\section*{Cross-coupling between two half-gates around a split hole}

\subsection*{Premises and conventions}

A split-hole memory cell is a cylindrical hole whose surrounding gate is cut by two slits into two half-gates, each facing one side of the hole. The cross-coupling is measured by the weight with which the gate of one side enters the potential on the other side. Four premises define the model.

\begin{enumerate}
\item[P1.] The hole is an infinitely long circular cylinder of radius $R_g$. The problem is static, and no quantity depends on the axial coordinate. In a cross-section, $x=r\cos\theta$ and $y=r\sin\theta$, with $r$ measured from the axis and $-\pi<\theta\le\pi$.
\item[P2.] Gate~1 covers the wall $r=R_g$ for $0<\theta<\pi$ and is at the potential $V_1$. Gate~2 covers it for $-\pi<\theta<0$ and is at $V_2$. Both are electrostatic potentials of the gate surfaces, measured from a common reference. The slits, at $\theta=0$ and $\theta=\pi$, have zero width.
\item[P3.] The interior $r<R_g$ is a linear, isotropic dielectric of uniform permittivity $\varepsilon$. It contains no charge and no conductor.
\item[P4.] The potential $\psi$ is bounded, is twice continuously differentiable in the interior, and is continuous up to the wall except at the two slits.
\end{enumerate}

Side~1 is the half-disc $y>0$ and side~2 is the half-disc $y<0$. The middle of side~1 is the ray $\theta=\pi/2$, the middle of side~2 is the ray $\theta=-\pi/2$, and the slit plane is $y=0$. The electric field is $\mathbf{E}=-\nabla\psi$, and $\arctan$ denotes the principal branch, with values between $-\pi/2$ and $\pi/2$. We abbreviate
\begin{equation}
\rho=\frac{r}{R_g},\qquad \bar V=\frac{V_1+V_2}{2},\qquad \Delta V=V_1-V_2 .
\label{eq:abbr}
\end{equation}

\subsection*{Statement}

Under P1--P4 the potential at every interior point is uniquely determined and equals
\begin{equation}
\psi(r,\theta)=\frac{V_1+V_2}{2}+\frac{V_1-V_2}{\pi}\,
\arctan\frac{2R_g r\sin\theta}{R_g^2-r^2}.
\label{eq:psi}
\end{equation}
It is a weighted mean of the gate potentials, $\psi=w_1V_1+w_2V_2$, with the weights
\begin{equation}
w_2(\rho,\theta)=\frac12-\frac1\pi\arctan\frac{2\rho\sin\theta}{1-\rho^2},
\qquad w_1=1-w_2 ,
\label{eq:weights}
\end{equation}
both of which lie strictly between 0 and 1. At the middle of side~1 the opposite gate has the weight
\begin{equation}
w_\times(\rho)\equiv w_2\!\left(\rho,\frac{\pi}{2}\right)
=\frac12-\frac{2}{\pi}\arctan\frac{r}{R_g},
\label{eq:cross}
\end{equation}
and gate~1 has the same weight at the middle of side~2. The magnitude of the field is
\begin{equation}
|\mathbf{E}|=\frac{2|\Delta V|R_g}{\pi\sqrt{D}},\qquad
D=(R_g^2-r^2)^2+4R_g^2r^2\sin^2\theta .
\label{eq:field}
\end{equation}

\subsection*{Proof}

\paragraph{Step 1: the boundary-value problem.}
Gauss's law in a region without charge reads $\nabla\cdot(\varepsilon\nabla\psi)=0$. By P3 the permittivity is constant and divides out, and by P1 the axial derivative vanishes. In the scaled radius $\rho$ the potential therefore obeys Laplace's equation in the form
\begin{equation}
\frac1\rho\frac{\partial}{\partial\rho}\left(\rho\frac{\partial\psi}{\partial\rho}\right)
+\frac{1}{\rho^2}\frac{\partial^2\psi}{\partial\theta^2}=0,\qquad \rho<1,
\label{eq:laplace}
\end{equation}
and P2 supplies the boundary values
\begin{equation}
\psi\big|_{\rho=1}=
\begin{cases}
V_1, & 0<\theta<\pi,\\
V_2, & -\pi<\theta<0 .
\end{cases}
\label{eq:bc}
\end{equation}
Neither equation contains $\varepsilon$, and the radius $R_g$ has been absorbed into $\rho$.

\paragraph{Step 2: uniqueness.}
Let $u$ be the difference of two solutions that satisfy P4. It is harmonic in the disc, vanishes on the wall away from the slits, and obeys $|u|\le M$ for some constant $M$. No value is prescribed at the slits, so we control these two points with a comparison function. Let $d_+$ and $d_-$ be the distances from a point to the slits at $(x,y)=(\pm R_g,0)$, and put
\begin{equation}
H=\ln\frac{2R_g}{d_+}+\ln\frac{2R_g}{d_-}.
\label{eq:barrier}
\end{equation}
In the plane, the logarithm of the distance from a point is harmonic away from that point, so $H$ is harmonic in the disc. Neither distance exceeds the diameter, so both terms are non-negative, and $H$ grows without limit as either slit is approached.

Fix an interior point $Q$ and a number $\eta>0$. Remove from the disc two small discs centred on the slits, so small that $Q$ lies outside them and that $\eta H\ge M$ on their rims. On those rims $\pm u\le M\le\eta H$, and on the remaining wall $\pm u=0\le\eta H$. The maximum principle states that a function harmonic in a bounded region and continuous on its closure takes its largest value on the boundary. Applied to $u-\eta H$ and to $-u-\eta H$, it gives $|u(Q)|\le\eta H(Q)$. Since $\eta$ is arbitrary, $u(Q)=0$, and since $Q$ is arbitrary, the two solutions coincide. Any function that satisfies \eqref{eq:laplace}, \eqref{eq:bc} and P4 is thus the potential.

\paragraph{Step 3: common and differential parts.}
The gate potentials are $V_1=\bar V+\Delta V/2$ and $V_2=\bar V-\Delta V/2$. A constant solves \eqref{eq:laplace}, and the equation is linear, so we write
\begin{equation}
\psi=\bar V+\frac{\Delta V}{2}\,s(\rho,\theta).
\label{eq:split}
\end{equation}
It remains to find a bounded harmonic function $s$ that equals $+1$ on gate~1 and $-1$ on gate~2. These boundary values are odd in $\theta$.

\paragraph{Step 4: separation of variables.}
A product $f(\rho)g(\theta)$ solves \eqref{eq:laplace} if
\begin{equation}
\frac{\rho\,(\rho f')'}{f}=-\frac{g''}{g}=n^2 ,
\label{eq:sep}
\end{equation}
where $n^2$ is a constant because the first expression is independent of $\theta$ and the second is independent of $\rho$. The potential is single-valued, so $g$ has the period $2\pi$. This makes $n$ an integer, which we take non-negative, and $g$ a combination of $\cos n\theta$ and $\sin n\theta$. The radial solutions are $\rho^{n}$ and $\rho^{-n}$ for $n\ge1$, and $1$ and $\ln\rho$ for $n=0$. Boundedness on the axis excludes $\rho^{-n}$ and $\ln\rho$.

The Fourier series of an odd function has no constant term and no cosine terms. We therefore try
\begin{equation}
s=\sum_{n=1}^{\infty}b_n\rho^n\sin n\theta ,
\label{eq:ansatz}
\end{equation}
with $b_n$ the sine coefficients of the boundary values. The two halves of the wall contribute equally to each coefficient, so
\begin{equation}
b_n=\frac1\pi\int_{-\pi}^{\pi}s(1,\theta)\sin n\theta\,d\theta
=\frac2\pi\int_0^\pi\sin n\theta\,d\theta
=\frac{2\,[1-(-1)^n]}{n\pi}.
\label{eq:bn}
\end{equation}
This is $4/(n\pi)$ for odd $n$ and zero for even $n$. Hence
\begin{equation}
s=\frac4\pi\sum_{k=0}^{\infty}\frac{\rho^{2k+1}\sin(2k+1)\theta}{2k+1}.
\label{eq:series}
\end{equation}
For each $\rho<1$ the terms are bounded by those of a convergent geometric series, so the sum converges absolutely and uniformly in $\theta$.

\paragraph{Step 5: summation.}
Put $\zeta=\rho e^{i\theta}$, so that $\rho^n\sin n\theta=\operatorname{Im}\zeta^n$. For $|\zeta|<1$ the principal logarithms have the expansions $\ln(1+\zeta)=\sum_{n\ge1}(-1)^{n+1}\zeta^n/n$ and $\ln(1-\zeta)=-\sum_{n\ge1}\zeta^n/n$. In their difference the even powers cancel and the odd powers double:
\begin{equation}
\ln(1+\zeta)-\ln(1-\zeta)=2\sum_{k=0}^{\infty}\frac{\zeta^{2k+1}}{2k+1}.
\label{eq:logs}
\end{equation}
Comparison with \eqref{eq:series} gives
\begin{equation}
s=\frac2\pi\operatorname{Im}\bigl[\ln(1+\zeta)-\ln(1-\zeta)\bigr].
\label{eq:imag}
\end{equation}
Both $1+\zeta$ and $1-\zeta$ have positive real parts, so each has an argument between $-\pi/2$ and $\pi/2$. The difference of the two arguments then lies between $-\pi$ and $\pi$ and equals the principal argument of the quotient. Multiplying numerator and denominator by the complex conjugate of $1-\zeta$ yields
\begin{equation}
\frac{1+\zeta}{1-\zeta}
=\frac{1-\rho^2+2i\rho\sin\theta}{1-2\rho\cos\theta+\rho^2}.
\label{eq:quot}
\end{equation}
The denominator on the right is $|1-\zeta|^2>0$, and $1-\rho^2>0$. The quotient thus lies in the right half-plane, where the principal argument is the principal arctangent of the imaginary part divided by the real part. Therefore
\begin{equation}
s=\frac2\pi\arctan\frac{2\rho\sin\theta}{1-\rho^2}.
\label{eq:s}
\end{equation}

\paragraph{Step 6: verification.}
By \eqref{eq:imag}, $s$ is the imaginary part of a function analytic in the disc, so it is smooth and harmonic there. By \eqref{eq:s}, $|s|<1$, so it is bounded. As a point approaches the wall at an angle $\theta_0$ with $0<\theta_0<\pi$, the numerator $2\rho\sin\theta$ tends to a positive number and the denominator $1-\rho^2$ tends to zero from above. The arctangent then tends to $\pi/2$ and $s$ to $+1$. For $-\pi<\theta_0<0$ the numerator tends to a negative number and $s$ to $-1$.

The function \eqref{eq:split} with this $s$ satisfies \eqref{eq:laplace}, \eqref{eq:bc} and P4, and by Step~2 it is the potential. Substituting $\rho=r/R_g$ and multiplying numerator and denominator in \eqref{eq:s} by $R_g^2$ proves \eqref{eq:psi}.

\paragraph{Step 7: the weights.}
Collecting the coefficients of $V_1$ and $V_2$ in \eqref{eq:split} gives
\begin{equation}
\psi=\frac{1+s}{2}\,V_1+\frac{1-s}{2}\,V_2 ,
\label{eq:collect}
\end{equation}
which is \eqref{eq:weights}. The weights add to one, and $|s|<1$ places each strictly between 0 and 1. Because $s$ is odd in $\theta$, reflection in the slit plane exchanges them: $w_1(\rho,-\theta)=w_2(\rho,\theta)$.

At the middle of side~1, $\sin\theta=1$. Write $\rho=\tan\alpha$ with $0\le\alpha<\pi/4$. The double-angle formula gives $2\rho/(1-\rho^2)=\tan2\alpha$, and $2\alpha$ lies in the range of the principal branch, so
\begin{equation}
\arctan\frac{2\rho}{1-\rho^2}=2\arctan\rho .
\label{eq:double}
\end{equation}
Inserting this in \eqref{eq:weights} proves \eqref{eq:cross}. The reflection property gives the same weight for gate~1 at the middle of side~2.

\paragraph{Step 8: the field.}
Let $X=2R_gr\sin\theta/(R_g^2-r^2)$ be the argument of the arctangent in \eqref{eq:psi}. Then $1+X^2=D/(R_g^2-r^2)^2$, and
\begin{equation}
\frac{\partial X}{\partial r}=\frac{2R_g(R_g^2+r^2)\sin\theta}{(R_g^2-r^2)^2},\qquad
\frac1r\frac{\partial X}{\partial\theta}=\frac{2R_g\cos\theta}{R_g^2-r^2}.
\label{eq:dX}
\end{equation}
The chain rule gives $\mathbf{E}=-(\Delta V/\pi)\nabla X/(1+X^2)$, with the components
\begin{equation}
E_r=-\frac{2\Delta V R_g}{\pi}\,\frac{(R_g^2+r^2)\sin\theta}{D},\qquad
E_\theta=-\frac{2\Delta V R_g}{\pi}\,\frac{(R_g^2-r^2)\cos\theta}{D}.
\label{eq:comp}
\end{equation}
Since $(R_g^2+r^2)^2\sin^2\theta+(R_g^2-r^2)^2\cos^2\theta=D$, the sum of their squares is $(2\Delta VR_g/\pi)^2/D$. This proves \eqref{eq:field} and completes the proof.

\subsection*{Consequences}

\paragraph{Potentials at the two middles.}
By \eqref{eq:cross}, the potentials at the radius $r$ on the two middle rays are
\begin{equation}
\psi\!\left(r,\frac\pi2\right)=V_1-w_\times\Delta V,\qquad
\psi\!\left(r,-\frac\pi2\right)=V_2+w_\times\Delta V .
\label{eq:middles}
\end{equation}
Each is displaced from the potential of its own gate towards that of the other by the same amount. Their difference is
\begin{equation}
\Delta\psi=(1-2w_\times)\,\Delta V=\frac4\pi\,\Delta V\arctan\rho .
\label{eq:contrast}
\end{equation}

\paragraph{Dependence on depth.}
Because $\arctan1=\pi/4$, equation \eqref{eq:cross} can be written as an integral:
\begin{equation}
w_\times=\frac2\pi\int_\rho^1\frac{dq}{1+q^2}.
\label{eq:int}
\end{equation}
The integrand is positive, so $w_\times$ falls monotonically from $1/2$ on the axis to zero at the wall. Inside the interval of integration the integrand lies between $1/2$ and $1/(1+\rho^2)$. With the depth $t=R_g-r$ below the gate, the interval has the length $t/R_g$, and
\begin{equation}
\frac{t}{\pi R_g}<w_\times<\frac{2}{1+\rho^2}\,\frac{t}{\pi R_g}.
\label{eq:bounds}
\end{equation}
The ratio of the two bounds tends to one as $t/R_g\to0$, so near the wall the cross-coupling vanishes linearly, as $t/(\pi R_g)$. At a fixed depth, a smaller hole has a smaller $\rho$ and hence a larger $w_\times$. Scaling $t$ and $R_g$ by the same factor leaves $w_\times$ unchanged.

The exact weight \eqref{eq:cross} is compared with its two bounds \eqref{eq:bounds} in the figure, as a function of $\rho=1-t/R_g$, on which alone all three depend. On the axis the bounds $1/\pi$ and $2/\pi$ lie well to either side of the exact value $1/2$, while towards the wall the three curves merge into the straight line $t/(\pi R_g)$. The vertical line marks the radius of the numerical illustration below, $\rho=0.700$, where $w_\times=0.111$.

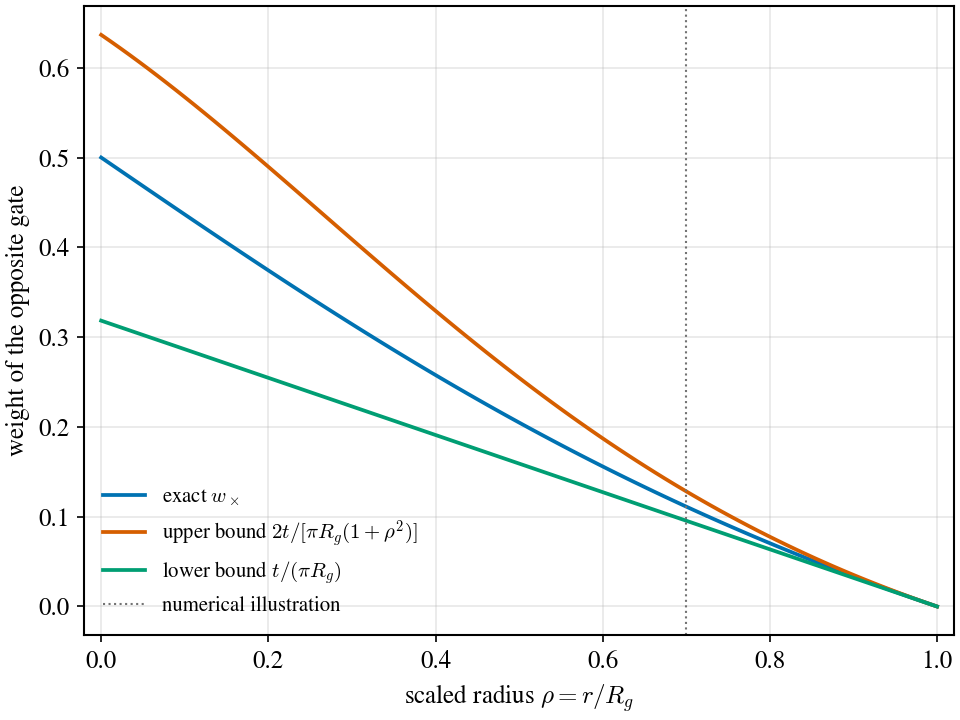

\paragraph{Dependence on angle.}
On a circle with $0<\rho<1$, the weight $w_2$ in \eqref{eq:weights} decreases as $\sin\theta$ increases. It is therefore smallest at the middle of side~1 and rises to $1/2$ at the slit plane. Its mean over the half-circle on side~1 follows from $w_2=(1-s)/2$ and the series \eqref{eq:series}, whose uniform convergence permits integration term by term. For odd $n$ the mean of $\sin n\theta$ over $0<\theta<\pi$ is $2/(n\pi)$, so
\begin{equation}
\langle w_2\rangle=\frac12-\frac{4}{\pi^2}\sum_{k=0}^{\infty}\frac{\rho^{2k+1}}{(2k+1)^2}
=\frac12-\frac{2}{\pi^2}\bigl[\operatorname{Li}_2(\rho)-\operatorname{Li}_2(-\rho)\bigr],
\label{eq:mean}
\end{equation}
where $\operatorname{Li}_2(z)=\sum_{n\ge1}z^n/n^2$ is the dilogarithm. This mean exceeds $w_\times$, the minimum of the function being averaged.

On the same circle $\sqrt D$ ranges from $R_g^2-r^2$ in the slit plane to $R_g^2+r^2$ at the middles. For $\Delta V\ne0$, the field \eqref{eq:field} is thus strongest in the slit plane and weakest at the middles, in the ratio
\begin{equation}
\frac{|\mathbf{E}(r,0)|}{|\mathbf{E}(r,\pi/2)|}=\frac{1+\rho^2}{1-\rho^2}.
\label{eq:ratio}
\end{equation}

\paragraph{Threshold coupling.}
For this paragraph, extend P3 to admit a fixed charge distribution that does not respond to the gate potentials. Let $\psi_q$ be its potential, taken to be bounded, when both gates are at zero. The total potential and $\psi_q$ obey the same Poisson equation, so their difference solves \eqref{eq:laplace} and \eqref{eq:bc}. Hence $\psi=\psi_q+w_1V_1+w_2V_2$, with unchanged weights.

Define the threshold $V_{T1}$ of side~1 as the value of $V_1$ at which the potential at a chosen point on the middle of that side reaches a fixed value $\psi_T$. Solving $\psi_T=\psi_q+(1-w_\times)V_{T1}+w_\times V_2$ gives
\begin{equation}
V_{T1}=\frac{\psi_T-\psi_q}{1-w_\times}-\kappa V_2,\qquad
\kappa=\frac{w_\times}{1-w_\times}=\frac{\pi-4\arctan\rho}{\pi+4\arctan\rho}.
\label{eq:threshold}
\end{equation}
Lowering $V_2$ thus raises the threshold of side~1 by $\kappa$ times as much. The coupling ratio $\kappa$ is independent of $\psi_T$, of the fixed charge and of the permittivity.

\subsection*{Numerical illustration}

During programming, gate~1 is at $V_1=20$~V and gate~2 is inhibited at $V_2=10$~V, so that $\bar V=15$~V and $\Delta V=10$~V. The model hole has an assumed radius $R_g=50$~nm. The potential is evaluated on a circle of assumed radius $r=35$~nm, which marks the position of the channel. Premises P1--P4 apply, so this circle carries no charge and is not held at a potential of its own. All the following values belong to this model.

The scaled radius is $\rho=0.700$ and the depth is $t=15$~nm. Equation \eqref{eq:cross} gives
\begin{equation}
w_\times=0.111,\qquad 1-w_\times=0.889,
\label{eq:numw}
\end{equation}
and $w_\times$ lies between the bounds 0.0955 and 0.128 of \eqref{eq:bounds}. By \eqref{eq:middles}, the inhibited gate pulls the middle of the programmed side down by 1.11~V, to 18.89~V. The programming gate lifts the middle of the inhibited side by the same amount, to 11.11~V. The difference \eqref{eq:contrast} between these points is 7.78~V, or 77.8\,\% of the applied difference.

Equations \eqref{eq:psi}, \eqref{eq:weights} and \eqref{eq:field} give the following values around the circle.

\begin{center}
\begin{tabular}{cccc}
\hline
$\theta$ & $w_2$ & $\psi$ (V) & $|\mathbf{E}|$ (V/nm)\\
\hline
$\pi/2$ & 0.111 & 18.89 & 0.085\\
$\pi/3$ & 0.127 & 18.73 & 0.097\\
$\pi/6$ & 0.200 & 18.00 & 0.147\\
$0$ & $1/2$ & 15.00 & 0.250\\
$-\pi/6$ & 0.800 & 12.00 & 0.147\\
$-\pi/3$ & 0.873 & 11.27 & 0.097\\
$-\pi/2$ & 0.889 & 11.11 & 0.085\\
\hline
\end{tabular}
\end{center}

The field in the slit plane is 2.92 times that at the middles, in agreement with \eqref{eq:ratio}. The mean weight \eqref{eq:mean} of the inhibited gate over the programmed half-circle is 0.197, so the mean potential there is 18.03~V, below the value at the middle.

The coupling ratio \eqref{eq:threshold} is $\kappa=0.125$. With both gates at 20~V the whole interior would be at that potential. To restore it at the middle of side~1 while gate~2 stays at 10~V, gate~1 must be raised by $\kappa\,\Delta V=1.25$~V, to 21.25~V. This in turn raises the middle of the inhibited side by $w_\times\kappa\,\Delta V=0.139$~V, to 11.25~V.